\section*{One bond, two states: the field acceleration of breakdown}

A model gate oxide has an assumed relative permittivity $\kappa=$ 22, taken as independent of field. It stands at 125 $^\circ$C in a macroscopic field $E$ of 4 MV/cm. One bond in it is either intact or broken, and a broken bond stays broken.

\subsection*{Step 1: the field at the bond}

Cut a small sphere around the bond and assume that the dipoles inside it produce no net field at the centre. The polarization $P=\varepsilon_0(\kappa-1)E$ outside leaves charge on the sphere's surface, which adds
\begin{equation}
\frac{P}{2\varepsilon_0}\int_0^{\pi}\cos^2\theta\,\sin\theta\,d\theta=\frac{P}{3\varepsilon_0}.
\end{equation}

\textbf{Predict:} what multiple of $E$ does the bond feel?

\begin{equation}
E_{\mathrm{loc}}=E+\frac{(\kappa-1)E}{3}=\frac{2+\kappa}{3}\,E .
\end{equation}
Here the multiple is 8.

\subsection*{Step 2: the barrier}

To break, the bond passes a saddle point of enthalpy $H$ above the intact state at zero field. On the way a charge $+e$ moves a distance $d$ along the field, so the dipole moment grows by $p=ed$. This gain is the active dipole moment. Assume $H=$ 2 eV and $d=$ 2 \AA, both independent of field.

\textbf{Predict:} does the field raise or lower the barrier?

The local field does work $pE_{\mathrm{loc}}$ on the moving charge, so the barrier falls to
\begin{equation}
B(E)=H-\frac{p(2+\kappa)E}{3}.
\end{equation}

\subsection*{Step 3: solve the two states}

Let the bond break at the thermal rate $r=\nu e^{-B/k_{\mathrm B}T}$, with an assumed field-independent $\nu=$ 10 ps$^{-1}$. The probabilities of the intact and broken states obey
\begin{equation}
\frac{d}{dt}\begin{pmatrix}P_{\mathrm i}\\P_{\mathrm b}\end{pmatrix}
=\begin{pmatrix}-r&0\\ r&0\end{pmatrix}
\begin{pmatrix}P_{\mathrm i}\\P_{\mathrm b}\end{pmatrix}.
\end{equation}

\textbf{Predict:} starting from an intact bond, what is its mean lifetime?

The solution is $P_{\mathrm i}=e^{-rt}$, and therefore
\begin{equation}
t_f=\int_0^\infty e^{-rt}\,dt=\frac1r
=\frac1\nu\exp\!\left[\frac{H-p(2+\kappa)E/3}{k_{\mathrm B}T}\right].
\end{equation}

\subsection*{Step 4: read off the acceleration}

Define $\gamma=-\partial\ln t_f/\partial E$ at constant temperature.

\textbf{Predict:} which of $\nu$, $H$ and $p$ survive in $\gamma$?

The first two drop out:
\begin{equation}
\gamma=\frac{p(2+\kappa)}{3k_{\mathrm B}T}.
\end{equation}
The model gives $\gamma=$ 4.66 cm/MV. Now raise the field by 1 MV/cm:

\begin{center}
\begin{tabular}{ccc}
$E$ (MV/cm) & $B$ (eV) & $t_f$ (min)\\
\hline
4 & 1.36 & 273\\
5 & 1.20 & 2.58
\end{tabular}
\end{center}

The lifetimes differ by a factor of 106, which equals $e^{\gamma\Delta E}$.

\subsection*{Step 5: compare with the general statement}

The thermochemical E-model states
\begin{equation}
t_f=t_0\exp\!\left[\frac{H-p(2+\kappa)E/3}{k_{\mathrm B}T}\right],
\end{equation}
with $t_0$ independent of field. The two-state bond reproduces it with $t_0=1/\nu$.

\textbf{Predict:} what changes if $t_f$ means the median lifetime?

Setting $e^{-rt}=1/2$ gives $t=\ln 2/r$. So $t_0$ becomes $\ln 2/\nu$, while $\gamma$ keeps its value. The same holds for every lifetime of the form $C/r$ with $C$ independent of field.

\textbf{Last check:} put $E$ in place of $E_{\mathrm{loc}}$ in the barrier. Then $\gamma$ becomes $p/k_{\mathrm B}T$, or 0.583 cm/MV, smaller by the factor $3/(2+\kappa)$.

With $E_{\mathrm{loc}}$ in the barrier, the lifetime falls much more steeply than with $E$ in its place. The plot shows the mean lifetime $t_f$ on a logarithmic scale against the macroscopic field, with $\kappa=$ 22, $H=$ 2 eV, $d=$ 2 \AA, $\nu=$ 10 ps$^{-1}$ and the temperature of 125 $^\circ$C held fixed. Both lines start from the same zero-field lifetime and separate as the field rises.

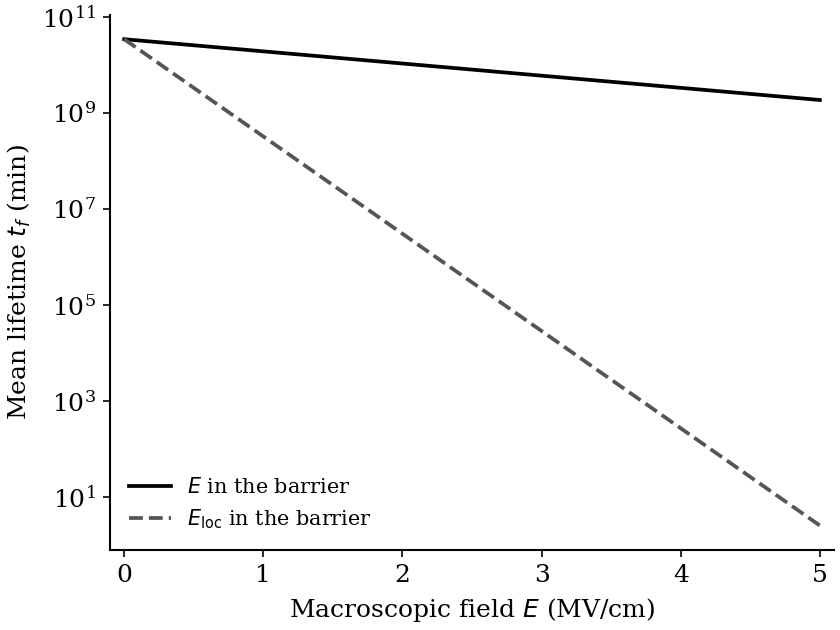

